# Appendix: The spherical envelope in the two-centre solid-harmonic integral

## A.1 The result and its premise

The closed form for the Coulomb integral between a solid-harmonic Gaussian and an s Gaussian assumes that the exponential factor of each function, its envelope, is spherical. Lengths are in bohr ($a_0$), exponents are in $a_0^{-2}$, and

$$(f|g)=\iint \frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The real solid harmonics $S_{lm}$ are homogeneous polynomials of degree $l$ with $\nabla^2S_{lm}=0$, scaled so that $S_{10}(\mathbf u)=u_z$ and $S_{20}(\mathbf u)=u_z^2-\tfrac12(u_x^2+u_y^2)$. With $\mathbf u=\mathbf r-\mathbf A$, the unnormalised functions are $S_{lm}(\mathbf u)e^{-au^2}$ and $e^{-b|\mathbf r-\mathbf B|^2}$, where $a,b>0$. We write $\mathbf R=\mathbf A-\mathbf B$, $R=|\mathbf R|$ and

$$\kappa=\frac{b}{a+b},\qquad \rho=a\kappa,\qquad T=\rho R^2,\qquad K=\frac{2\pi^{5/2}}{ab\sqrt{a+b}} .$$

The Boys functions $F_n(T)=\int_0^1s^{2n}e^{-Ts^2}ds$ obey $F_n'=-F_{n+1}$; their argument is $T$ wherever it is omitted.

Hobson's theorem states that, for a smooth function $f$ of $u^2$,

$$S_{lm}(\nabla)f(u^2)=2^lS_{lm}(\mathbf u)\,f^{(l)}(u^2). \tag{A1}$$

Applied to the envelope, with $\nabla_A=-\nabla_u$, it gives

$$S_{lm}(\mathbf u)\,e^{-au^2}=(2a)^{-l}S_{lm}(\nabla_A)\,e^{-au^2}. \tag{A2}$$

The derivatives with respect to $\mathbf A$ can be taken outside the Coulomb integral, where they act on the integral of two s functions, derived in Section A.4:

$$(s,a|s,b)=KF_0(\rho R^2). \tag{A3}$$

A second application of (A1), now in the variable $\mathbf R$, gives

$$(lm,a|s,b)=K\,(-\kappa)^l\,S_{lm}(\mathbf R)\,F_l(T). \tag{A4}$$

The spherical envelope has entered twice. In (A2) it lets a single exponent $a$ convert the polynomial into derivatives along all three axes. In (A3) it makes the integral independent of the direction of $\mathbf R$, so that Hobson's theorem applies again.

## A.2 A spheroidal envelope

We keep the s function on $\mathbf B$ spherical and replace the envelope on $\mathbf A$ by $e^{-Q}$, with

$$Q=a\left[u^2+\eta S_{20}(\mathbf u)\right]=a_\perp(u_x^2+u_y^2)+a_\parallel u_z^2 ,$$

$$a_\parallel=a(1+\eta),\qquad a_\perp=a(1-\eta/2).$$

Both exponents are positive for $-1<\eta<2$. Any Gaussian envelope centred on $\mathbf A$ with axial symmetry about $z$ has this form, with $a=(a_\parallel+2a_\perp)/3$. A positive $\eta$ compresses the function along $z$ and widens it across $z$.

The point $\mathbf B$ lies on the symmetry axis, on the positive $z$ side of $\mathbf A$, so that $R_z=-R$. The integrals of $p_x$ and $p_y$ with the s function then vanish by reflection symmetry for every allowed $\eta$. The remaining p integral is

$$I(\eta)=\left(u_ze^{-Q}\,\middle|\,s,b\right),\qquad I(0)=K\kappa R\,F_1(T).$$

The value $I(0)$ follows from (A4) and is positive, with the positive lobe pointing towards $\mathbf B$.

## A.3 The first correction

Each of the two uses of sphericity contributes one term. In place of (A2), direct differentiation gives $u_ze^{-Q}=(2a_\parallel)^{-1}\partial e^{-Q}/\partial A_z$, and therefore

$$I(\eta)=\frac{1}{2a(1+\eta)}\,\frac{\partial J}{\partial R_z},\qquad J=\left(e^{-Q}\,\middle|\,s,b\right). \tag{A5}$$

To find the replacement for (A3), expand

$$e^{-Q}=e^{-au^2}\left[1-a\eta S_{20}(\mathbf u)+O(\eta^2)\right].$$

Since $|S_{20}|\le u^2$, each $\eta$ derivative of $e^{-Q}$ is bounded by a polynomial times a fixed Gaussian for $|\eta|\le\tfrac12$, so the expansion may be integrated term by term. Its linear term is a d function with a spherical envelope, to which (A4) applies with $l=2$. Using $a\kappa^2=\kappa\rho$,

$$J=K\left[F_0-\eta\,\kappa\rho\,S_{20}(\mathbf R)\,F_2\right]+O(\eta^2). \tag{A6}$$

The integral now depends on the direction of $\mathbf R$. On the axis, $S_{20}(\mathbf R)=R_z^2$ and $T=\rho R_z^2$, so that

$$\frac{\partial J}{\partial R_z}=-2\rho R_zK\left[F_1+\eta\kappa\,(F_2-TF_3)\right]+O(\eta^2).$$

Insertion in (A5) gives the first correction:

$$\frac{I(\eta)}{I(0)}=1+\eta\,(\gamma-1)+O(\eta^2),\qquad \gamma=\kappa\,\frac{F_2-TF_3}{F_1}. \tag{A7}$$

The term $-1$ comes from the changed exponent in (A5). The term $\gamma$ comes from the direction dependence in (A6) and carries the whole dependence of the relative correction on distance.

**Normalisation.** The constant term depends on how the p function is scaled. Its dipole moment is

$$\int u_z^2e^{-Q}d^3u=\frac{\pi^{3/2}}{2a_\parallel^{3/2}a_\perp},$$

which changes by the factor $1-\eta+O(\eta^2)$. If the function is rescaled to keep this moment fixed, the first-order relative correction is $\eta\gamma$.

If instead both functions are scaled so that their squares integrate to one, the factors are

$$N_p=2\left(\frac2\pi\right)^{3/4}a_\parallel^{3/4}a_\perp^{1/2},\qquad N_s=\left(\frac{2b}{\pi}\right)^{3/4}.$$

Then $N_p$ changes by the factor $1+\eta/2+O(\eta^2)$, and the normalised integral $\bar I=N_pN_sI$ has the first-order relative correction

$$\delta_1=\eta\left(\gamma-\tfrac12\right). \tag{A8}$$

**Sign and limits.** From $F_n(0)=1/(2n+1)$, the coefficient $\gamma$ tends to $3\kappa/5$ as $T\to0$. For $T\to\infty$, the asymptotic form $F_n\sim\Gamma(n+\tfrac12)/(2T^{n+1/2})$ gives

$$\gamma\sim-\frac{9\kappa}{4T}=-\frac{9}{4aR^2}. \tag{A9}$$

Integration by parts yields $2TF_3=5F_2-e^{-T}$, so that $F_2-TF_3=\tfrac12(e^{-T}-3F_2)$. The product $e^TF_2=\int_0^1s^4e^{T(1-s^2)}ds$ rises monotonically from $1/5$ without bound. Hence $\gamma$ changes sign once, from positive to negative, where $3e^TF_2=1$. The root is $T_0$ = 1.58, independent of $\kappa$.

## A.4 The integral to all orders

The remainder of (A8) can be evaluated from a one-dimensional integral. Write $1/r=(2/\sqrt\pi)\int_0^\infty e^{-t^2r^2}dt$. For each Cartesian direction $i$, with exponent $a_i$, completing the square gives

$$\iint e^{-a_i(x-A_i)^2-b(x'-B_i)^2-t^2(x-x')^2}dx\,dx'=\frac{\pi}{\sqrt{D_i}}\exp\left(-\frac{a_ib\,t^2R_i^2}{D_i}\right),$$

where $D_i=a_ib+(a_i+b)t^2$. Substitute $t^2=\rho s^2/(1-s^2)$ and put $w=1-\kappa s^2$. Then

$$D_\parallel=\frac{ab\,(1+\eta w)}{1-s^2},\qquad D_\perp=\frac{ab\,(1-\eta w/2)}{1-s^2},\qquad dt=\frac{\sqrt\rho\;ds}{(1-s^2)^{3/2}},$$

and for $\mathbf R$ on the axis the product of the three factors gives

$$J=K\int_0^1\frac{\exp\left[-Ts^2(1+\eta)/(1+\eta w)\right]}{(1-\eta w/2)(1+\eta w)^{1/2}}\,ds .$$

At $\eta=0$ any direction can serve as the axis, and this is (A3). Applying (A5),

$$I(\eta)=K\kappa R\int_0^1\frac{s^2\exp\left[-Ts^2(1+\eta)/(1+\eta w)\right]}{(1-\eta w/2)(1+\eta w)^{3/2}}\,ds . \tag{A10}$$

Because $0<w\le1$, the denominators are positive throughout $-1<\eta<2$. The $\eta$ derivative of the integrand at $\eta=0$ is $s^2(-1+\kappa s^2-\kappa Ts^4)e^{-Ts^2}$, which reproduces (A7). We denote the full relative change of the normalised integral by $\delta=\bar I(\eta)/\bar I(0)-1$.

## A.5 Size for auxiliary p and s functions across N₂

The molecule is modelled by two centres at an assumed distance of 1.1 Å, or 2.08 $a_0$. One centre carries a primitive auxiliary s function with the assumed exponent $b$ = 1 $a_0^{-2}$. The other carries a primitive auxiliary p function along the bond, with an assumed deformation $\eta$ = 0.1 and one of the four assumed mean exponents $a$ in the table. All values are those of this model. The column $\delta_1$ follows from (A8), and the column $\delta$ from quadrature of (A10).

| $a$ ($a_0^{-2}$) | $T$ | $\bar I(0)$ ($a_0^2$) | $\gamma$ | $\delta_1$ (%) | $\delta$ (%) |
|---|---|---|---|---|---|
| 0.5 | 1.44 | 5.11 | 0.0249 | -4.75 | -4.50 |
| 1 | 2.16 | 2.81 | -0.0670 | -5.67 | -5.23 |
| 2 | 2.88 | 1.34 | -0.0813 | -5.81 | -5.28 |
| 4 | 3.46 | 0.596 | -0.0593 | -5.59 | -5.05 |

Compression along the bond lowers the normalised integral in all four cases, and the first-order term overstates the decrease. The remainder $\delta-\delta_1$ reaches 9.8 % of $|\delta_1|$ in the least favourable row.

In every row $|\gamma|<1/10$, so the constant $-\eta/2$ supplies most of $\delta_1$. The first row has $T<T_0$ and a positive $\gamma$; the other three have $T>T_0$ and a negative $\gamma$. For the second row, $\gamma$ would vanish at a separation $\sqrt{T_0/\rho}$ of 0.939 Å. At the assumed bond length the long-range form (A9) gives −0.521 for that row, which is 7.8 times the value from (A7), so the Boys functions have to be kept at this distance.

How much does the correction depend on the separation of the centres? The plot shows $\delta_1$ and $\delta$ against $R$ for the second row, with $a$ = 1 $a_0^{-2}$, $b$ = 1 $a_0^{-2}$ and $\eta$ = 0.1. The first-order curve starts near -2.0 %, crosses $-\eta/2$ at $T=T_0$, just short of the bond length, and passes through a minimum before returning towards $-\eta/2$ from below; the full result has the same shape, with a smaller decrease at the bond length and beyond.

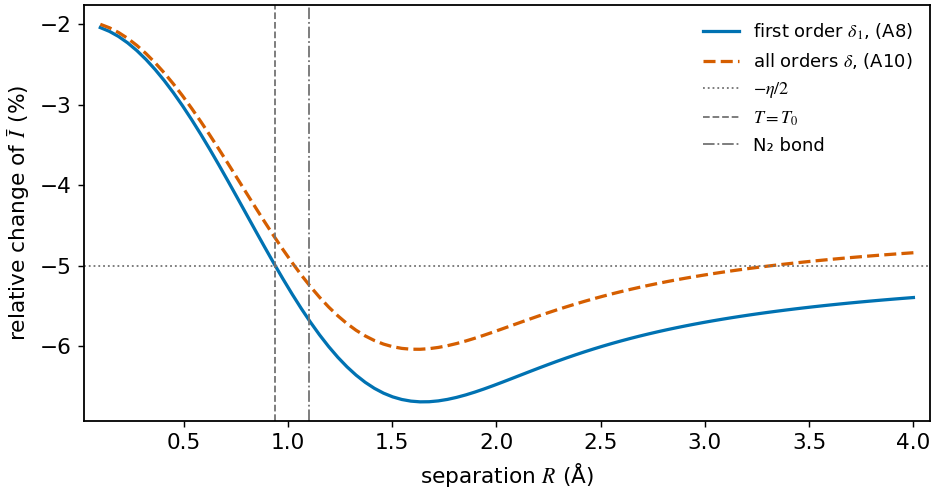

For the same pair, the deformation takes the normalised integral from 2.81 to 2.66 $a_0^2$, and by (A8) a change of 1 % corresponds to $|\eta|$ = 0.018. With the dipole moment held fixed instead of the norm, the change at $\eta$ = 0.1 is -0.67 % to first order and -0.79 % to all orders.